# Appendix A. Response of the indium flux to changes in a cold-ceiling channel

Trimethylindium, dilute in H2, reaches an absorbing wall at 900 K across a gas film whose cold edge has the ceiling temperature, 300 K. Thermal diffusion drives the precursor back towards the ceiling and reduces growth. How do this reduction and the growth flux respond if one of the following conditions is changed?

1. The ceiling is warmed by 100 K.
2. The wall is heated by a further 100 K.
3. Ceiling and wall are both raised by 100 K.
4. The thermal diffusion factor is halved.
5. The film is made half as thick.

Each change starts from the same base state, and everything not named in it is held fixed.

## A.1 Model and reduction factor

Let $y$ run from the cold edge, $y=0$, to the hot wall, $y=H$. The film is stagnant and steady, and no reaction takes place in the gas. The mole fraction $x$ of the precursor is held at $x_c$ at the cold edge and is zero at the wall. The growth rate is taken as proportional to the molar flux $J$ arriving there, with a fixed constant of proportionality.

To first order in $x$, the flux towards the wall is

$$J=-cD\left(\frac{dx}{dy}+\frac{b\,x}{T}\frac{dT}{dy}\right), \tag{A1}$$

where $c$ is the total molar concentration, $D$ the diffusion coefficient and $b$ the constant thermal diffusion factor. In this sign convention a positive $b$ drives the precursor towards the cold side. The temperature profile is that of conduction through the carrier gas, so $k\,dT/dy=q$ is constant, with $k$ the thermal conductivity. The last premise is $cD=Ak$ with constant $A$.

With $T$ as the variable in place of $y$, equation (A1) becomes

$$J=-Aq\left(\frac{dx}{dT}+\frac{b\,x}{T}\right),\qquad\text{or}\qquad \frac{d}{dT}\left(T^b x\right)=-\frac{J}{Aq}\,T^b .$$

Integration from $T_c$, where $x=x_c$, to $T_h$, where $x=0$, gives

$$J=\frac{Aq\,x_c}{T_c}\,\frac{1+b}{r^{1+b}-1},\qquad r=\frac{T_h}{T_c}.$$

For $b=0$ the same film carries $J_0=Aq\,x_c/[T_c(r-1)]$. The quotient $S=J/J_0$ is the reduction factor:

$$S=\frac{(1+b)(r-1)}{r^{1+b}-1}. \tag{A2}$$

Neither the film thickness nor the temperature difference by itself enters $S$. The temperatures act through their ratio.

## A.2 Two averages that settle the signs

Write $\theta=T/T_c$ and $u=(T-T_c)/(T_h-T_c)$, so that $\theta=1+(r-1)u$. Equation (A2) is then equivalent to

$$\frac1S=\int_0^1\left[1+(r-1)u\right]^b du. \tag{A3}$$

The inverse of the reduction factor is the average of $\theta^b$ over the temperature interval.

The flux itself also depends on how $cD$ varies with temperature. Let $cD=K_c\theta^m$, where $K_c$ is the value at the cold edge and is proportional to $T_c^m$. Equation (A1) can be written as $J=-cD\,\theta^{-b}\,d(\theta^b x)/dy$. Division by $cD\,\theta^{-b}$ and integration across the film give, with $\eta=y/H$,

$$J=\frac{K_c x_c}{H}\left[\int_0^1\theta^{\,b-m}\,d\eta\right]^{-1}. \tag{A4}$$

Since $k$ is proportional to $cD$, conduction gives $\theta^{1+m}=1+(r^{1+m}-1)\eta$. The integral can then be evaluated:

$$J=\frac{K_c x_c}{H}\,\frac{1+b}{1+m}\,\frac{r^{1+m}-1}{r^{1+b}-1}. \tag{A5}$$

These averages also bound the size of a response. At fixed $u$ between 0 and 1,

$$\frac{\partial\ln\theta}{\partial\ln r}=\frac{ru}{1+(r-1)u}.$$

The denominator exceeds the numerator by $1-u$, so this derivative lies between 0 and 1. If $r$ grows by a factor $\rho>1$, each value of $\theta$ inside the interval therefore grows by a factor between 1 and $\rho$. For $b>0$ it follows that

- $S$ is divided by a factor between 1 and $\rho^b$.

At fixed $\eta$ the same argument applies to $\theta^{1+m}$, with $r^{1+m}$ in place of $r$. Hence, by (A4),

- for $b>m$, $J/K_c$ is divided by a factor between 1 and $\rho^{b-m}$;
- for $b<m$, $J/K_c$ is multiplied by a factor between 1 and $\rho^{m-b}$;
- for $b=m$, $J/K_c$ does not depend on $r$.

## A.3 Prediction by reasoning

The model uses an assumed thermal diffusion factor $b=$ 1.2 and an assumed exponent $m=$ 0.7. Both are parameters of the model, and the numerical responses below belong to it. Here $b>m$.

**Change 1: warmer ceiling.** The ratio $r$ falls, so $S$ rises. Its growth factor lies between 1 and $(T_c'/T_c)^b=$ 1.41, where the prime marks the changed value. The flux gains twice: $K_c$ grows as $T_c^m$, and $J/K_c$ grows because $r$ falls. The flux factor must lie between $(T_c'/T_c)^m=$ 1.22 and $(T_c'/T_c)^b=$ 1.41.

**Change 2: hotter wall.** Now $r$ rises and $S$ falls, to no less than $(T_h/T_h')^b=$ 0.881 of its base value. Two effects compete in the flux. The larger mean of $cD$ raises $J_0$, while stronger thermal diffusion lowers $S$. Since $b>m$, the second effect wins and $J$ falls. The competition leaves a small response: the flux factor lies between $(T_h/T_h')^{b-m}=$ 0.949 and 1.

**Change 3: both temperatures raised.** The temperature difference is unchanged, but equal increments raise the smaller temperature by the larger factor. Thus $r$ falls and $S$ rises, by a factor below $(r/r')^b=$ 1.24. The flux rises as well, through both $K_c$ and the smaller ratio. It must rise less than in change 1, because the ceiling temperature is the same in the two cases and the wall is hotter here.

**Change 4: halved thermal diffusion factor.** In (A3), $\theta^b$ is replaced by the smaller $\theta^{b/2}$, so $S$ rises. The square of an average does not exceed the average of the square, which gives

$$\frac{1}{S(b/2)^2}\le\frac{1}{S(b)},\qquad\text{hence}\qquad S(b/2)\ge\sqrt{S(b)} .$$

Halving $b$ therefore removes at least half of the reduction measured as $-\ln S$. With $cD$ held fixed, $J_0$ stays the same and the flux rises by the same factor as $S$.

**Change 5: thinner film.** The thickness is absent from (A2), so $S$ keeps its value. Equation (A5) has $H$ in the denominator, so the flux doubles. The steeper temperature gradient strengthens thermal diffusion, but the composition gradient grows in the same proportion.

## A.4 Calculation

In the base state $r=$ 3 and (A2) gives $S=$ 0.431. Thermal diffusion thus removes 56.9 percent of the flux that the same film would carry with $b=0$.

For each change, (A2) gives $S$ and (A5) gives the flux relative to the base state. In the flux ratio $x_c$ cancels, and $K_c$ contributes the factor $(T_c'/T_c)^m$.

| State | $r$ | $S$ | $S$ relative to base | $J$ relative to base |
|---|---:|---:|---:|---:|
| Base | 3 | 0.431 | 1 | 1 |
| 1. Warmer ceiling | 2.25 | 0.555 | 1.29 | 1.37 |
| 2. Hotter wall | 3.33 | 0.391 | 0.907 | 0.958 |
| 3. Both hotter | 2.50 | 0.507 | 1.18 | 1.31 |
| 4. Halved $b$ | 3 | 0.667 | 1.55 | 1.55 |
| 5. Half thickness | 3 | 0.431 | 1 | 2 |

All signs agree with the reasoning, and the factors lie within the predicted bounds.

Warming the ceiling to 400 K raises $S$ by 28.8 percent and the flux by 36.8 percent. The difference between these figures comes from the larger $J_0$.

Heating the wall to 1000 K lowers $S$ by 9.31 percent. Without thermal diffusion, the same heating would raise the flux by 5.60 percent. The product of the two factors leaves a net loss of 4.23 percent.

Raising both temperatures increases the flux by 31.4 percent, less than warming the ceiling alone. Halving $b$ gives $S=$ 0.667, above the bound $\sqrt{S(b)}=$ 0.656.

## A.5 When a hotter wall changes the sign

The response to wall temperature depends on $b-m$, so its sign can be reversed without changing either base temperature. With the halved factor, $b=$ 0.600, thermal diffusion still reduces the flux, but now $b<m$. Heating the wall from 900 K to 1000 K then raises the flux by 0.828 percent, relative to the flux at the same halved $b$ before heating. The factor $S$ still falls, while the increase in $J_0$ outweighs it.

The flux falls with wall temperature for $b=$ 1.2, rises for $b=$ 0.600 and stays constant for $b=m=$ 0.7. Each curve shows $J$ divided by its value at the same $b$ and a wall temperature of 900 K, with the ceiling held at 300 K and $x_c$, $H$ and $m$ fixed.

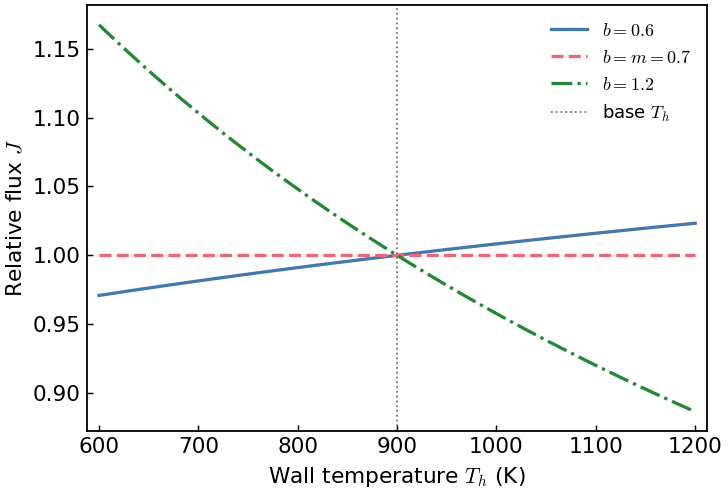

The original reduction factor can also be restored after the wall has been heated. This requires the original ratio $r$, hence a ceiling temperature of

$$T_c'=T_c\,\frac{T_h'}{T_h},$$

which is 333 K. With the original $b$, the factor $S$ is then back at 0.431, and the flux exceeds its base value by 7.65 percent because $K_c$ has grown as $T_c^m$. An unchanged reduction factor therefore does not imply an unchanged growth rate.